# Macrospin switching time and the incubation logarithm

A spin-polarised current reverses a uniaxial magnet by amplifying an initial tilt of its magnetisation. The steps below lead from the equation of motion to the time this takes, and from there to the probability that a write pulse ends too early. At each **Predict**, write down an answer before reading on.

## 1. Premises and conventions

SI units are used. The elementary charge $e$ and the gyromagnetic ratio $\gamma$ are taken positive.

**Premise 1: one moment.** The free layer of a magnetic tunnel junction has volume $V$ and uniform magnetisation $M_s\mathbf m$, with constant $M_s$. The unit vector $\mathbf m$ has polar angle $\theta$, measured from $+\hat{\mathbf z}$, and azimuth $\varphi$.

**Premise 2: uniaxial energy.** There is no applied or stray field, and the energy is

$$E=E_b\,(1-m_z^2)=E_b\sin^2\theta,\qquad E_b=\tfrac12\mu_0M_sH_kV .$$

The anisotropy field $H_k>0$ includes the shape contribution. The two stored states are $\theta=0$ and $\theta=\pi$, and the barrier $E_b$ lies on the equator. The effective field is

$$\mathbf H=-\frac{1}{\mu_0M_sV}\frac{\partial E}{\partial\mathbf m}=H_k\cos\theta\;\hat{\mathbf z}.$$

**Premise 3: damping-like spin torque.** A current of magnitude $I$ turns $\mathbf m$ towards the fixed direction $\mathbf p=-\hat{\mathbf z}$. It transfers angular momentum at the rate $\hbar\eta I/(2e)$ times the part of $\mathbf p$ perpendicular to $\mathbf m$, which is $-\mathbf m\times(\mathbf m\times\mathbf p)$. The efficiency $\eta$ is independent of angle and current, and there is no field-like torque. Dividing the transfer rate by the layer's angular momentum $M_sV/\gamma$ gives a turning rate $\gamma\mu_0H_s$, with

$$H_s=\frac{\hbar\eta I}{2e\mu_0M_sV}.$$

**Premise 4: Gilbert dynamics.** With a constant damping $\alpha>0$, the motion obeys the Landau–Lifshitz–Gilbert equation with this torque added:

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}-\gamma\mu_0H_s\,\mathbf m\times(\mathbf m\times\mathbf p). \tag{1}$$

**Premise 5: a rectangular pulse without noise.** The current is constant from $t=0$ to $t=t_p$ and zero afterwards. The motion starts at an angle $\theta_0$ with $0<\theta_0<\pi/2$, and no random field acts for $t>0$.

## 2. From a vector equation to one angle

> **Predict.** The anisotropy axis and $\mathbf p$ both lie along $z$. Can the azimuth $\varphi$ appear in the equation for $\dot\theta$?

It cannot, because a rotation about $z$ leaves Eq. (1) unchanged. To find the equation for $\dot\theta$, use the right-handed unit vectors $(\mathbf m,\mathbf e_\theta,\mathbf e_\varphi)$, for which

$$\mathbf m\times\mathbf e_\theta=\mathbf e_\varphi,\qquad \mathbf m\times\mathbf e_\varphi=-\mathbf e_\theta,\qquad \hat{\mathbf z}=\cos\theta\,\mathbf m-\sin\theta\,\mathbf e_\theta .$$

The left side of Eq. (1) is $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\dot\varphi\sin\theta\,\mathbf e_\varphi$. The three terms on the right are as follows.

- Since $\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\mathbf e_\varphi$, the precession term is $\gamma\mu_0H_k\sin\theta\cos\theta\,\mathbf e_\varphi$.
- The damping term is $\alpha\dot\theta\,\mathbf e_\varphi-\alpha\dot\varphi\sin\theta\,\mathbf e_\theta$.
- The part of $\mathbf p=-\hat{\mathbf z}$ perpendicular to $\mathbf m$ is $\sin\theta\,\mathbf e_\theta$, so the spin torque is $\gamma\mu_0H_s\sin\theta\,\mathbf e_\theta$.

Equating components gives

$$\dot\theta=\gamma\mu_0H_s\sin\theta-\alpha\dot\varphi\sin\theta,\qquad \dot\varphi\sin\theta=\gamma\mu_0H_k\sin\theta\cos\theta+\alpha\dot\theta .$$

Insert the second equation into the first and collect the terms in $\dot\theta$:

$$(1+\alpha^2)\,\dot\theta=\gamma\mu_0\sin\theta\,\bigl(H_s-\alpha H_k\cos\theta\bigr). \tag{2}$$

The spin torque thus competes with $\alpha H_k$, the anisotropy field multiplied by the damping. This fixes the reduced current:

$$i=\frac{H_s}{\alpha H_k}=\frac{I}{I_{c0}},\qquad I_{c0}=\frac{2e\alpha\mu_0M_sH_kV}{\hbar\eta}=\frac{4e\alpha E_b}{\hbar\eta}. \tag{3}$$

The remaining constants go into the reduced time:

$$\tau=\frac{t}{t_0},\qquad t_0=\frac{1+\alpha^2}{\alpha\gamma\mu_0H_k}. \tag{4}$$

Equation (2) becomes

$$\frac{d\theta}{d\tau}=\sin\theta\,(i-\cos\theta). \tag{5}$$

## 3. The threshold and the finish line

> **Predict.** From the sign of the right side of Eq. (5), decide which currents amplify a small tilt. How far must the pulse carry $\mathbf m$ for the write to succeed?

For $0<\theta<\pi$ the factor $\sin\theta$ is positive, so the sign is that of $i-\cos\theta$. If $0\le i<1$, a tilt with $\cos\theta_0>i$ shrinks. Within these premises a read current below $I_{c0}$ therefore leaves such a state unswitched. If $i>1$, the bracket is positive at every angle and $\theta$ rises monotonically. From here on, $i>1$.

After the pulse, $i=0$ and Eq. (5) reads $d\theta/d\tau=-\sin\theta\cos\theta$. This is negative above the equator, where $\theta<\pi/2$, and positive below it. A moment that has crossed the equator goes on to $\theta=\pi$ without current, and one that has not reached it returns to $\theta=0$. We therefore define the **switching time** $\tau_{\rm sw}$ as the time from $\theta_0$ to $\pi/2$. The write succeeds when $\tau_p=t_p/t_0$ exceeds $\tau_{\rm sw}$.

## 4. Integrating the motion

The right side of Eq. (5) does not vanish between $\theta_0$ and $\pi/2$, so the variables can be separated:

$$\tau_{\rm sw}=\int_{\theta_0}^{\pi/2}\frac{d\theta}{\sin\theta\,(i-\cos\theta)}. \tag{6}$$

> **Predict.** Which substitution makes the integrand rational? Which of its poles will control the answer for a small starting angle?

Put $u=\cos\theta$, so that $d\theta/\sin\theta=-du/(1-u^2)$. The minus sign reverses the limits. With $u_0=\cos\theta_0$,

$$\tau_{\rm sw}=\int_0^{u_0}\frac{du}{(1-u)(1+u)(i-u)} .$$

The poles lie at $u=1$, $u=-1$ and $u=i$. As $\theta_0\to0$, the upper limit approaches the pole at $u=1$, while the other two stay at a finite distance.

The poles are distinct because $i>1$, so the integrand splits into three simple fractions. To find each coefficient, delete the corresponding factor from the denominator and evaluate what remains at that pole. At $u=1$ this gives $1/[2(i-1)]$, at $u=-1$ it gives $1/[2(i+1)]$, and at $u=i$ it gives $1/(1-i^2)$. Hence

$$\frac{1}{(1-u^2)(i-u)}=\frac{1}{2(i-1)}\,\frac{1}{1-u}+\frac{1}{2(i+1)}\,\frac{1}{1+u}-\frac{1}{i^2-1}\,\frac{1}{i-u}.$$

Each term integrates to a logarithm. The first and third change sign, because $u$ enters their denominators with a minus sign. At the lower limit the first two logarithms vanish and the third equals $\ln i$, so

$$\tau_{\rm sw}=-\frac{\ln(1-u_0)}{2(i-1)}+\frac{\ln(1+u_0)}{2(i+1)}+\frac{1}{i^2-1}\ln\frac{i-u_0}{i}. \tag{7}$$

No small-angle step has been taken. Equation (7) holds under Premises 1–5 for every $i>1$ and $0<\theta_0<\pi/2$.

## 5. Extracting the logarithm

> **Predict.** As $\theta_0\to0$, does $\tau_{\rm sw}$ grow like $1/\theta_0$ or like $\ln(1/\theta_0)$? What is the coefficient?

Since $1-u_0\simeq\theta_0^2/2$, the first term of Eq. (7) grows like $\ln(1/\theta_0)/(i-1)$. The square on $\theta_0$ cancels the 2 in the denominator. The other two terms tend to constants, and these are needed to fix the number inside the logarithm.

Use the half-angle identities $1-u_0=2\sin^2(\theta_0/2)$ and $1+u_0=2\cos^2(\theta_0/2)$, and multiply Eq. (7) by $i-1$. The two explicit factors of 2 contribute

$$\left[-\frac12+\frac{i-1}{2(i+1)}\right]\ln2=-\frac{\ln 2}{i+1},$$

which leaves

$$(i-1)\,\tau_{\rm sw}=-\frac{\ln2}{i+1}-\ln\sin\frac{\theta_0}{2}+\frac{i-1}{i+1}\ln\cos\frac{\theta_0}{2}+\frac{1}{i+1}\ln\frac{i-\cos\theta_0}{i}.$$

Now split the second and fourth terms into their small-angle forms and parts that vanish with $\theta_0$:

$$-\ln\sin\frac{\theta_0}{2}=\ln\frac{2}{\theta_0}+\ln\frac{\theta_0/2}{\sin(\theta_0/2)},$$

$$\ln\frac{i-\cos\theta_0}{i}=\ln\frac{i-1}{i}+\ln\left(1+\frac{1-\cos\theta_0}{i-1}\right).$$

The total coefficient of $\ln2$ is now $1-1/(i+1)=i/(i+1)$. Collecting the constants into one logarithm gives

$$(i-1)\,\tau_{\rm sw}=\ln\frac{C}{\theta_0}+r,\qquad C=2^{\,i/(i+1)}\left(\frac{i-1}{i}\right)^{1/(i+1)}, \tag{8}$$

with the remainder

$$r=\ln\frac{\theta_0/2}{\sin(\theta_0/2)}+\frac{i-1}{i+1}\ln\cos\frac{\theta_0}{2}+\frac{1}{i+1}\ln\left(1+\frac{1-\cos\theta_0}{i-1}\right).$$

> **Predict.** Is $\theta_0\ll1$ enough to drop $r$? Look at the last logarithm when $i$ is close to 1.

The first two logarithms can be expanded when $\theta_0\ll1$. The third contains the ratio $(1-\cos\theta_0)/(i-1)$, so its expansion also needs $\theta_0^2\ll i-1$. For small $x$,

$$\ln\frac{x}{\sin x}\simeq\frac{x^2}{6},\qquad \ln\cos x\simeq-\frac{x^2}{2},\qquad \ln(1+x)\simeq x .$$

Applying these term by term at fixed $i$,

$$r=\left[\frac1{24}-\frac{i-1}{8(i+1)}+\frac{1}{2(i^2-1)}\right]\theta_0^2+O(\theta_0^4).$$

Over the common denominator $24(i^2-1)$, the numerator of the bracket is $-2i^2+6i+8=2(4-i)(i+1)$. Therefore

$$r=\frac{4-i}{12\,(i-1)}\,\theta_0^2+O(\theta_0^4). \tag{9}$$

Dropping $r$ gives the closed-form switching time, with $\theta_0$ in radians:

$$\boxed{\;\tau_{\rm sw}\simeq\frac{\ln(C/\theta_0)}{i-1},\qquad t_{\rm sw}\simeq\frac{1+\alpha^2}{\alpha\gamma\mu_0H_k}\,\frac{\ln(C/\theta_0)}{i-1}\;} \tag{10}$$

Its range of validity is Premises 1–5 together with $i>1$, $\theta_0\ll1$ and $\theta_0^2\ll i-1$.

## 6. Reading the result

> **Predict.** Halve the starting angle. Is the switching time doubled, or is a fixed delay added?

A fixed delay is added. For $\theta\ll1$ and $\theta^2\ll i-1$, Eq. (5) linearises to $d\theta/d\tau=(i-1)\theta$, whose solution is

$$\theta=\theta_0\,e^{t/t_g},\qquad t_g=\frac{t_0}{i-1}. \tag{11}$$

As long as the angle reached satisfies $\theta_1\ll1$ and $\theta_1^2\ll i-1$, the torque is proportional to the tilt, so each doubling takes the same time $t_g\ln2$ and reaching $\theta_1$ takes $t_g\ln(\theta_1/\theta_0)$. Throughout this interval $m_z\simeq1-\theta^2/2$ stays close to 1, although the current is already on. This waiting period is the **incubation**, and $\ln(1/\theta_0)$ is the **incubation logarithm**. It diverges as $\theta_0\to0$ because the pole is a fixed point of Eq. (5).

Equation (10) can be written $\theta_0e^{t_{\rm sw}/t_g}\simeq C$. Thus $C$ is the angle that the exponential of Eq. (11) would have reached at the instant when the nonlinear trajectory crosses the equator. In the small-$\theta_0$ limit, the whole effect of the nonlinearity on the switching time is contained in this one number.

> **Predict.** What does $C$ tend to for a very large current? Try to answer from Eq. (5) before using Eq. (8).

For $i\gg1$, Eq. (5) reduces to $d\theta/d\tau=i\sin\theta$. An antiderivative of $1/\sin\theta$ is $\ln\tan(\theta/2)$, which vanishes on the equator, so

$$i\,\tau_{\rm sw}=-\ln\tan(\theta_0/2)\simeq\ln(2/\theta_0).$$

This requires $C\to2$, and Eq. (8) has that limit.

At the other end, $i\to1^+$, Eq. (8) gives $C\simeq\sqrt{2(i-1)}$. Equation (10) would then return a negative time once $\theta_0^2$ exceeded about $2(i-1)$. The condition $\theta_0^2\ll i-1$ excludes this region, where Eq. (7) still applies.

How small must the starting angle be for the closed form to hold? The plot compares the switching times of Eqs. (7) and (10), in units of $t_g$, at a reduced current of 6 and at two currents close to threshold; on the logarithmic $\theta_0$ axis, Eq. (10) is a straight line that crosses zero at $\theta_0=C$. The full result follows this line at small angles but stays positive up to $\pi/2$, and the closer $i$ is to 1, the smaller the angle at which the two part.

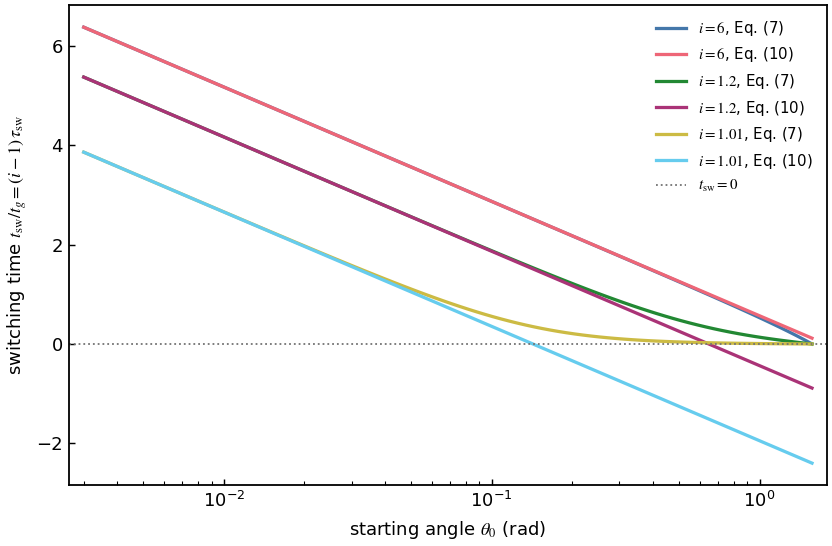

## 7. From the starting angle to a write error

> **Predict.** Fix the pulse length. Which starting angles fail to switch, and how does their range shrink as the pulse is lengthened?

The integrand of Eq. (6) is positive, so $\tau_{\rm sw}$ decreases as $\theta_0$ increases. The failures are therefore the starting angles inside a cone $\theta_0<\theta_*$ around the pole. Setting $t_{\rm sw}=t_p$ in Eq. (10) gives

$$\theta_*\simeq C\,e^{-t_p/t_g}, \tag{12}$$

provided $\theta_*\ll1$ and $\theta_*^2\ll i-1$. Turning this cone into a probability takes one more premise.

**Premise 6: thermal starting angle.** At $t=0$ the direction of $\mathbf m$ has a Boltzmann distribution over the upper hemisphere at temperature $T$, with $\Delta=E_b/(k_BT)\gg1$.

The solid-angle element supplies a factor $\sin\theta_0$, so the probability density is proportional to $\sin\theta_0\exp(-\Delta\sin^2\theta_0)$. For $\Delta\gg1$ the exponential confines the weight to small angles. Replacing $\sin\theta_0$ by $\theta_0$ and normalising on $0<\theta_0<\infty$ gives

$$w(\theta_0)=2\Delta\,\theta_0\,e^{-\Delta\theta_0^2},\qquad \langle\theta_0^2\rangle=\int_0^\infty\theta_0^2\,w\,d\theta_0=\frac1\Delta .$$

The probability of a write error is the weight inside the cone:

$$P=\int_0^{\theta_*}w\,d\theta_0=1-e^{-\Delta\theta_*^2}\simeq1-\exp\left(-\Delta\,C^2e^{-2t_p/t_g}\right). \tag{13}$$

By Premise 5, this is the error probability of a model whose randomness lies in the starting angle and whose subsequent motion is noiseless. For $P\ll1$ it reduces to $P\simeq\Delta C^2e^{-2t_p/t_g}$. Each further factor of ten in $P$ then costs an extra pulse length of $\tfrac12t_g\ln10$. The factor $\tfrac12$ arises because the weight of a narrow cone is proportional to the square of its opening angle.

## 8. Numerical illustration: a sub-nanosecond write at $i=6$

Take a model free layer in the shape of a disc. Every entry in the table is an assumed parameter, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Diameter | 30 nm |
| Thickness | 1.5 nm |
| Magnetisation $M_s$ | 10⁶ A/m |
| Anisotropy field $\mu_0H_k$ | 0.4 T |
| Damping $\alpha$ | 0.02 |
| Efficiency $\eta$ | 0.6 |
| $g$-factor in $\gamma=g\mu_B/\hbar$ | 2 |

The layer starts in equilibrium at 300 K and receives a pulse of length 0.8 ns at $i=6$.

**Scales.** The barrier is 1.32 eV, so $\Delta$ is 51.2. Equation (3) gives a threshold current of 0.0430 mA, and the write current is 0.258 mA. Equation (4) gives a time unit $t_0$ of 711 ps, and the growth time $t_g=t_0/5$ is 142 ps.

**Switching time.** For $i=6$, the constant is $C=2^{6/7}(5/6)^{1/7}$, or 1.765. Start at the root-mean-square angle $\theta_0=\Delta^{-1/2}$, which is 0.140 rad. Then $\ln(C/\theta_0)$ is 2.536, the reduced time $\tau_{\rm sw}$ is 0.507, and Eq. (10) gives a switching time of **360.6 ps**.

> **Predict.** Use the sign in Eq. (9) to decide whether the full result, Eq. (7), is longer or shorter.

At $i=6$ the remainder is $r\simeq-\theta_0^2/30$, so the full time is shorter. Equation (7) gives 360.5 ps, and Eq. (10) exceeds it by 0.026 %. Carrying the exponential of Eq. (11) all the way to $\pi/2$ would instead give 344 ps, which is too short because $C>\pi/2$ at this current.

**Incubation.** The time from $\theta_0$ to $\pi/6$ is the difference between the values of Eq. (7) at these two starting angles. It is 189 ps, or 52 % of the switching time. More than half of the time thus passes while $m_z$ is still above 0.866. Halving the starting angle would add 99 ps.

> **Predict.** The pulse lasts more than twice the switching time just found. Does every write succeed?

It does not, because the incubation logarithm has no upper bound. Equation (12) gives a failure cone with $\theta_*$ equal to 0.00636 rad, and Eq. (13) gives an error probability of 0.00207. Solving Eq. (7) numerically for $\theta_*$ and integrating the Boltzmann density without the small-angle replacement gives 0.00205. In this model the root-mean-square starting angle reaches the equator after 0.36 ns, the 0.8 ns pulse fails in about 0.21 % of writes, and each further tenfold reduction of that probability takes another 164 ps.